Inferring segregation and oxide diffusivity from one dry oxidation

PROBLEM

A model silicon wafer, uniformly doped with indium to C_b, is oxidised in dry oxygen at 1100 °C for t = 14400 s. These readings are made for the exercise. Percentages are relative standard errors, and the errors are independent.

• Bulk silicon: C_b = 10¹⁷ cm⁻³ (2 %)
• Silicon side of the interface: C_s = 6.2 × 10¹⁶ cm⁻³ (3 %)
• Oxide side of the interface: C_i = 3.1 × 10¹⁵ cm⁻³ (5 %)
• Oxide thickness: X = 330 nm (1 %)

Two parameters are assumed and held fixed: the silicon thickness consumed per oxide thickness, a = 0.44, and the diffusivity in silicon, D = 20 nm²/s. Find the segregation coefficient m = C_s/C_i and the oxide diffusivity D_o, with their standard errors.

MODEL

Oxide grows on bare silicon as X² = Bt. Transport is one-dimensional, D, D_o and m are constant, the wafer is semi-infinite, and the dopant concentration at the outer oxide surface is zero.

Measure x into the silicon from its original surface, and y into the oxide from its outer surface. The interface lies at x = aX and at y = X. With

L = (a/2)√(B/D), u = ½√(B/D_o),

the diffusion equations and boundary values give

silicon: C = C_b − (C_b − C_s) erfc[x/(2√(Dt))]/erfc(L)
oxide: C_ox = (C_s/m) erf[y/(2√(D_o t))]/erf(u)

Dopant leaving the silicon enters the oxide:

a(dX/dt)C_s + D ∂C/∂x = (dX/dt)C_s/m + D_o ∂C_ox/∂y.

Inserting the profiles and dividing by a(dX/dt) gives

C_s + (C_b − C_s)/G = C_s S/(am),
G = √π L exp(L²) erfc(L),
S = 1 + exp(−u²)/[√π u erf(u)].

Hence

C_s/C_b = 1/(1 + k′G), k′ = S/(am) − 1.

SOLUTION

1. The interface readings give m = C_s/C_i = 20.0.
2. B = X²/t = 7.56 nm²/s, so L = 0.135 and G = 0.207.
3. k′ = (C_b/C_s − 1)/G = 2.96.
4. S = am(1 + k′) = 34.8. Since dS/d ln u = −(S − 1)(1 + 2u²S) < 0, S falls steadily from infinity to 1, and the root is unique: u = 0.121.
5. D_o = B/(4u²) = 129.2 nm²/s.

ERRORS

Write δA for a small relative error in A. To first order, δm = δC_s − δC_i. Differentiating steps 2 to 4 gives

δS = (1 − q)δC_s − δC_i + qδC_b − wδX,
q = C_b/[C_s G(1 + k′)],
w = k′g/(1 + k′), g = d ln G/d ln L = 1 + 2L² − 2L²/G.

Step 5 then gives

δD_o = 2δX + 2pδS, p = S/[(S − 1)(1 + 2u²S)].

Collecting terms before squaring keeps the repeated use of C_s and X correct:

δD_o = −0.986δC_s + (−1.02)δC_i + 2.01δC_b + 1.34δX.

Adding the independent contributions in quadrature:

m = 20.0 ± 1.2
D_o = 129.2 ± 9.4 nm²/s

The relative error of D_o is 7.3 %, and the reading C_i contributes the largest part.

WHAT THE ANSWER MEANS

Here am > 1. With the same m and D_o → 0, S would tend to 1 and C_s/C_b would be 1.22, a pile-up. The inferred escape through the oxide makes S > am, so k′ > 0 and the silicon surface is depleted despite the large m. Both m and D_o belong to the model wafer, and D_o also depends on the assumed a and D.

The curve falls through C_s/C_b = 1 near D_o = 31 nm²/s, where pile-up gives way to depletion. It shows the model's surface ratio against the oxide diffusivity, with m = 20.0, B = 7.56 nm²/s, a = 0.44 and D = 20 nm²/s held fixed. The measured ratio, 0.62, meets the curve at the inferred D_o, well on the depletion side.

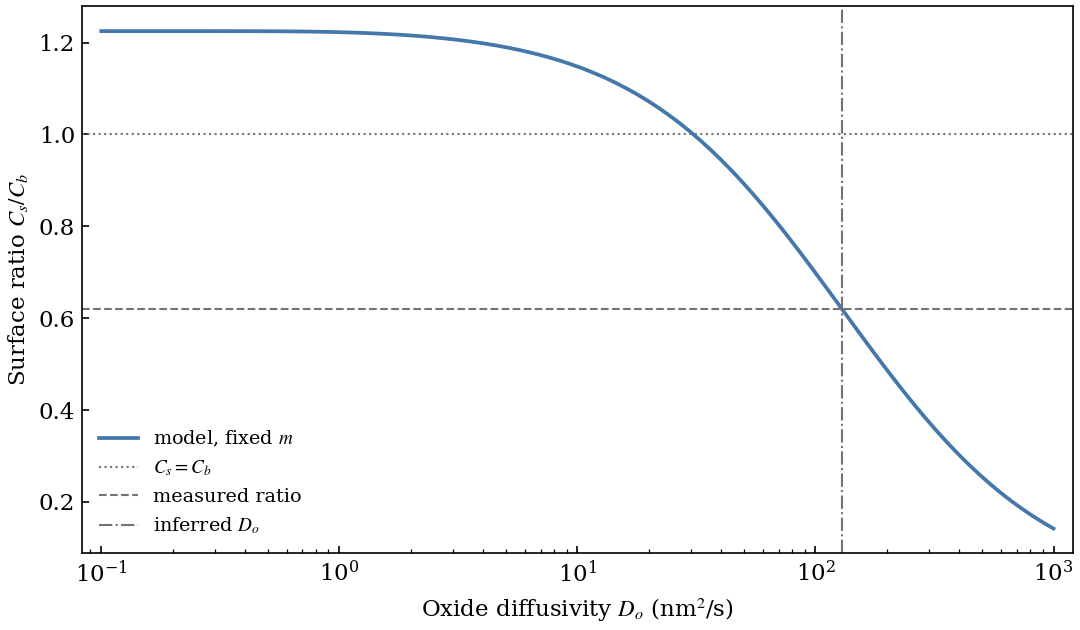

